\section*{Settling of a square-law source follower after a rising gate step}

\subsection*{Circuit, signs and premises}

I want the column voltage as an explicit function of time after the gate of a pixel's source follower has stepped upward. The follower is an n-channel transistor. Its drain sits at a constant voltage $V_D$, its gate at $V_G$, and its source is tied to the column line, whose voltage is $V$. A capacitance $C$ connects the line to ground, and a current sink draws the bias $I$ from the line to ground. All voltages are measured from ground. The drain current $i_D$ counts as positive when it flows through the transistor into the line.

The variable that carries the calculation is the overdrive
\begin{equation}
u = V_G - V - V_T , \label{eq:u}
\end{equation}
where $V_T$ is the threshold voltage. I use four premises.

\begin{enumerate}
\item The transistor obeys the square law in saturation,
\begin{equation}
i_D = \frac{k}{2}\,u^2 , \qquad u>0, \qquad V_D - V \ge u , \label{eq:square}
\end{equation}
with constant $k$ and constant $V_T$. The current therefore depends on neither the drain voltage nor the source-to-body voltage, except through $u$.
\item The sink draws the same current $I>0$ at every column voltage reached during the motion.
\item The line is a single node with constant $C$. It has no series resistance and no capacitive coupling to the gate.
\item For $t<0$ the circuit is at rest with gate voltage $V_{G1}$. At $t=0$ the gate jumps to $V_{G2}=V_{G1}+D$, with $D>0$, and stays there.
\end{enumerate}

The saturation condition needs to be checked once per step. Inserting \eqref{eq:u} into $V_D-V\ge u$ cancels $V$ and leaves
\begin{equation}
V_D \ge V_G - V_T . \label{eq:sat}
\end{equation}
This contains no moving voltage. If it holds for $V_{G2}$, it holds throughout the settling, and also before the step because $V_{G1}<V_{G2}$.

\subsection*{Initial and final overdrive}

At rest no current charges the capacitor, so $i_D=I$. With \eqref{eq:square} the positive root is
\begin{equation}
u_I = \sqrt{\frac{2I}{k}} . \label{eq:uI}
\end{equation}
The gate voltage does not enter. The overdrive is therefore $u_I$ before the step and again at the final rest point.

The column voltage cannot jump at $t=0$: the currents into the node are finite, and premise 3 excludes a charge pulse from the gate. In \eqref{eq:u} the whole step then appears in the overdrive, and just after the step
\begin{equation}
u_0 = u_I + D > u_I . \label{eq:u0}
\end{equation}
So the symbol $u_0$ means the overdrive at $t=0^+$, not the rest value that preceded it.

\subsection*{Equation of motion}

Current conservation at the column node reads
\begin{equation}
C\frac{dV}{dt} = i_D - I . \label{eq:node}
\end{equation}
For $t>0$ both $V_G$ and $V_T$ are constant, so \eqref{eq:u} gives $dV/dt=-du/dt$. Hence
\begin{equation}
C\frac{du}{dt} = I-\frac{k}{2}u^2
= I\left(1-\frac{u^2}{u_I^2}\right), \label{eq:motion}
\end{equation}
where the second form uses $k/2=I/u_I^2$ from \eqref{eq:uI}.

I now scale the overdrive by its final value and the time by the factor that removes all coefficients:
\begin{equation}
y=\frac{u}{u_I}, \qquad s=\frac{t}{\tau}, \qquad \tau=\frac{C u_I}{I} . \label{eq:scale}
\end{equation}
Since $du/dt=(u_I/\tau)\,dy/ds$ and $Cu_I/\tau=I$, equation \eqref{eq:motion} becomes
\begin{equation}
\frac{dy}{ds}=1-y^2, \qquad y(0)=y_0=\frac{u_0}{u_I}=1+\frac{D}{u_I}>1 . \label{eq:riccati}
\end{equation}
The time $\tau$ has a direct meaning: it is the time in which the current $I$ alone would move the capacitor by $u_I$.

\subsection*{Solution}

The right-hand side of \eqref{eq:riccati} is a polynomial, hence locally Lipschitz, and a single solution passes through each initial value. The constant $y=1$ is one solution. A solution that starts above it cannot meet it, so $y>1$ at all later times. There $1-y^2<0$, so $y$ falls monotonically and stays between $1$ and $y_0$. Being bounded, it exists for all $s\ge0$.

Because $y+1$ never vanishes, I may introduce
\begin{equation}
r=\frac{y-1}{y+1} . \label{eq:r}
\end{equation}
Its derivative follows from the quotient rule and \eqref{eq:riccati}:
\begin{equation}
\frac{dr}{ds}=\frac{2}{(y+1)^2}\frac{dy}{ds}
=\frac{2(1-y)(1+y)}{(y+1)^2}=-2r . \label{eq:rlin}
\end{equation}
The nonlinear equation has become linear, and
\begin{equation}
r=r_0e^{-2s}, \qquad r_0=\frac{y_0-1}{y_0+1}=\frac{D}{2u_I+D} . \label{eq:rsol}
\end{equation}
Solving \eqref{eq:r} for $y$ gives
\begin{equation}
y=\frac{1+r}{1-r}=\frac{1+r_0e^{-2s}}{1-r_0e^{-2s}} . \label{eq:yexp}
\end{equation}
The denominator is positive, since $0<r_0<1$.

To reach the form with a hyperbolic tangent, I set $T=\tanh s$. From its definition,
\begin{equation}
T=\frac{1-e^{-2s}}{1+e^{-2s}}, \qquad e^{-2s}=\frac{1-T}{1+T} . \label{eq:T}
\end{equation}
I insert this into \eqref{eq:yexp} and multiply numerator and denominator by $(y_0+1)(1+T)$. They become
\begin{align}
(y_0+1)(1+T)+(y_0-1)(1-T)&=2(y_0+T),\\
(y_0+1)(1+T)-(y_0-1)(1-T)&=2(1+y_0T).
\end{align}
Thus $y=(y_0+T)/(1+y_0T)$. Restoring the units yields the closed solution
\begin{equation}
\boxed{\,u(t)=u_I\,\frac{u_0+u_IT}{u_I+u_0T},\qquad
T=\tanh\frac{t}{\tau},\qquad \tau=\frac{Cu_I}{I}\,} \label{eq:main}
\end{equation}
At $t=0$, $T=0$ and $u=u_0$. As $t\to\infty$, $T\to1$ and $u\to u_I$. Both ends agree with the rest-point argument.

\subsection*{Column voltage and remaining error}

The final column voltage is $V_\infty=V_{G2}-V_T-u_I$. I define the remaining error as the distance still to be covered,
\begin{equation}
e(t)=V_\infty-V(t)=u(t)-u_I . \label{eq:edef}
\end{equation}
Its initial value is $D$, so the line eventually rises by the full gate step under these premises. Subtracting $u_I$ from \eqref{eq:main} gives
\begin{equation}
e(t)=\frac{u_I D\,(1-T)}{u_I+u_0T} . \label{eq:eT}
\end{equation}
For work with settling times I prefer the exponential form. From \eqref{eq:yexp}, $e=u_I(y-1)=2u_Ir/(1-r)$, and with \eqref{eq:rsol}
\begin{equation}
e(t)=\frac{2u_I D\,q}{2u_I+D(1-q)}, \qquad q=e^{-2t/\tau} . \label{eq:eq}
\end{equation}
The column voltage itself is $V(t)=V_\infty-e(t)$.

I can confirm this by a second route that does not use $r$. Inserting $u=u_I+e$ into \eqref{eq:motion}, the constant terms cancel and
\begin{equation}
C\frac{de}{dt}=-ku_I\,e-\frac{k}{2}e^2 . \label{eq:bern}
\end{equation}
With $w=1/e$ this turns into
\begin{equation}
\frac{dw}{dt}=\frac{ku_I}{C}\,w+\frac{k}{2C} .
\end{equation}
By \eqref{eq:uI} and \eqref{eq:scale}, $ku_I/C=2I/(Cu_I)=2/\tau$. The initial value is $w(0)=1/D$, so
\begin{equation}
w(t)=\left(\frac1D+\frac1{2u_I}\right)e^{2t/\tau}-\frac1{2u_I} .
\end{equation}
The reciprocal of this expression is \eqref{eq:eq}.

\subsection*{The last approach}

The transconductance at the final rest point is the slope of the square law there,
\begin{equation}
g_m=\left.\frac{di_D}{du}\right|_{u_I}=ku_I=\frac{2I}{u_I} . \label{eq:gm}
\end{equation}
Therefore
\begin{equation}
\frac{C}{g_m}=\frac{Cu_I}{2I}=\frac{\tau}{2}=\frac{C}{\sqrt{2kI}} . \label{eq:tc}
\end{equation}
The last form follows from \eqref{eq:uI}. At fixed $k$ and $C$, four times the bias halves this time constant.

For $t\to\infty$ the quantity $q$ in \eqref{eq:eq} tends to zero, and
\begin{equation}
e(t)\;\to\;\frac{2u_I D}{2u_I+D}\;e^{-2t/\tau} , \label{eq:late}
\end{equation}
in the sense that the ratio of the two sides tends to one. The decay has time constant $\tau/2=C/g_m$, although the argument of the hyperbolic tangent contains $\tau$. The factor of two comes from $1-\tanh s=2e^{-2s}/(1+e^{-2s})$.

Dropping the quadratic term of \eqref{eq:bern} gives the linear follower, with error
\begin{equation}
e_{\rm lin}(t)=D\,e^{-2t/\tau} . \label{eq:lin}
\end{equation}
The late error \eqref{eq:late} has the same time constant but a smaller amplitude, by the factor $2u_I/(2u_I+D)$. In fact $e<e_{\rm lin}$ for every $t>0$, because the denominator in \eqref{eq:eq} then exceeds $2u_I$. The reason is visible in \eqref{eq:bern}: on a rising step the quadratic term has the same sign as the linear one and adds charging current.

There is also a bound that does not contain the step. Since $r_0<1$ and $2r/(1-r)$ increases with $r$, replacing $r_0$ by $1$ gives
\begin{equation}
e(t)<\frac{2u_Iq}{1-q}=u_I\left(\coth\frac{t}{\tau}-1\right), \qquad t>0 . \label{eq:bound}
\end{equation}
Every rising step that satisfies the premises lies below this curve.

\subsection*{Settling time}

Let $t_\varepsilon$ be the time at which the error has fallen to $\varepsilon$, with $0<\varepsilon<D$. At that moment $y=1+\varepsilon/u_I$, so \eqref{eq:r} gives $r=\varepsilon/(2u_I+\varepsilon)$. Equating this to $r_0e^{-2t_\varepsilon/\tau}$ and taking the logarithm,
\begin{equation}
t_\varepsilon=\frac{\tau}{2}\ln\frac{D\,(2u_I+\varepsilon)}{\varepsilon\,(2u_I+D)} . \label{eq:ts}
\end{equation}
The linear follower would need $t_{\rm lin}=(\tau/2)\ln(D/\varepsilon)$. The difference is
\begin{equation}
t_{\rm lin}-t_\varepsilon=\frac{\tau}{2}\ln\frac{2u_I+D}{2u_I+\varepsilon}>0 . \label{eq:diff}
\end{equation}
Because $D/(2u_I+D)<1$, equation \eqref{eq:ts} also yields
\begin{equation}
t_\varepsilon<\frac{\tau}{2}\ln\left(1+\frac{2u_I}{\varepsilon}\right) . \label{eq:tmax}
\end{equation}
For fixed $u_I$, $\tau$ and $\varepsilon$, this limits the settling time for all steps that meet the premises.

\subsection*{Current and charge}

The transistor current is $i_D=Iy^2$. It is largest just after the step, since $y$ falls monotonically:
\begin{equation}
i_D(0^+)=I\left(1+\frac{D}{u_I}\right)^2 . \label{eq:peak}
\end{equation}
Integrating \eqref{eq:node} from $0$ to $t_\varepsilon$, where the line has risen by $D-\varepsilon$, gives the charge supplied through the drain:
\begin{equation}
Q_\varepsilon=\int_0^{t_\varepsilon}i_D\,dt=C(D-\varepsilon)+It_\varepsilon . \label{eq:charge}
\end{equation}
The first term charges the line; the second passes into the sink. This balance gives me a check on the solution, because the integral can be evaluated from \eqref{eq:main} without using the node equation again.

\subsection*{Numerical illustration: a column line}

I take a model line with $C=$ 1 pF and $I=$ 5 $\mu$A. For the transistor I assume $k=$ 250 $\mu$A/V$^2$ and $V_T=$ 0.5 V. The drain is held at 2.8 V, and the gate steps from 1.5 V to 2.5 V. The step is thus $D=$ 1 V, and I ask for settling to $\varepsilon=$ 1 mV. The results belong to this model, since they rest on the assumed transistor parameters.

First I check saturation. After the step $V_{G2}-V_T=$ 2 V, which is below $V_D$, so \eqref{eq:sat} is satisfied. The scales follow from \eqref{eq:uI}, \eqref{eq:u0} and \eqref{eq:scale}:
\begin{align}
u_I&=0.200\ \text{V}, & u_0&=1.20\ \text{V},\\
\tau&=40\ \text{ns}, & C/g_m&=20\ \text{ns}.
\end{align}
The column starts at 0.800 V and ends at 1.80 V. Just after the step the transistor carries 180 $\mu$A, by \eqref{eq:peak}.

At $t=\tau$ the remaining error from \eqref{eq:eq} is 42.8 mV. The linear expression \eqref{eq:lin} gives 135 mV at the same time, and the step-independent bound \eqref{eq:bound} is 62.6 mV.

The settling time from \eqref{eq:ts} is
\begin{equation}
t_\varepsilon=113\ \text{ns}.
\end{equation}
The linear follower would take 138 ns, so the square law shortens the wait by 25.0 ns. The bound \eqref{eq:tmax} for any admissible rising step is 120 ns. Up to $t_\varepsilon$ the drain supplies 1.56 pC, of which 0.999 pC charges the line and 0.566 pC passes into the sink.

The time $t$ after the gate step is varied in the plot of the remaining error, with $D=$ 1 V, $u_I=$ 0.200 V and $\tau=$ 40 ns held fixed. The square-law error \eqref{eq:eq} first falls faster than that of the linear follower \eqref{eq:lin}, then joins the late form \eqref{eq:late}, which runs parallel to the linear line but lower. It therefore reaches $\varepsilon=$ 1 mV earlier than the linear follower does.

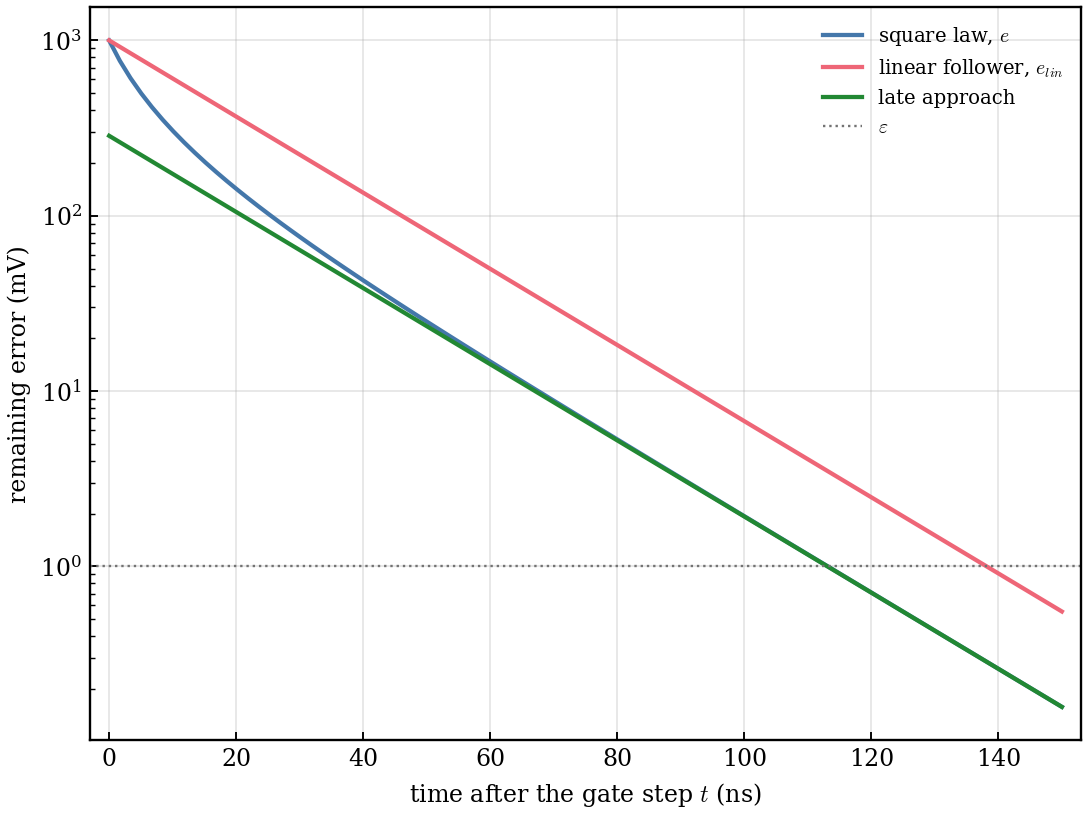

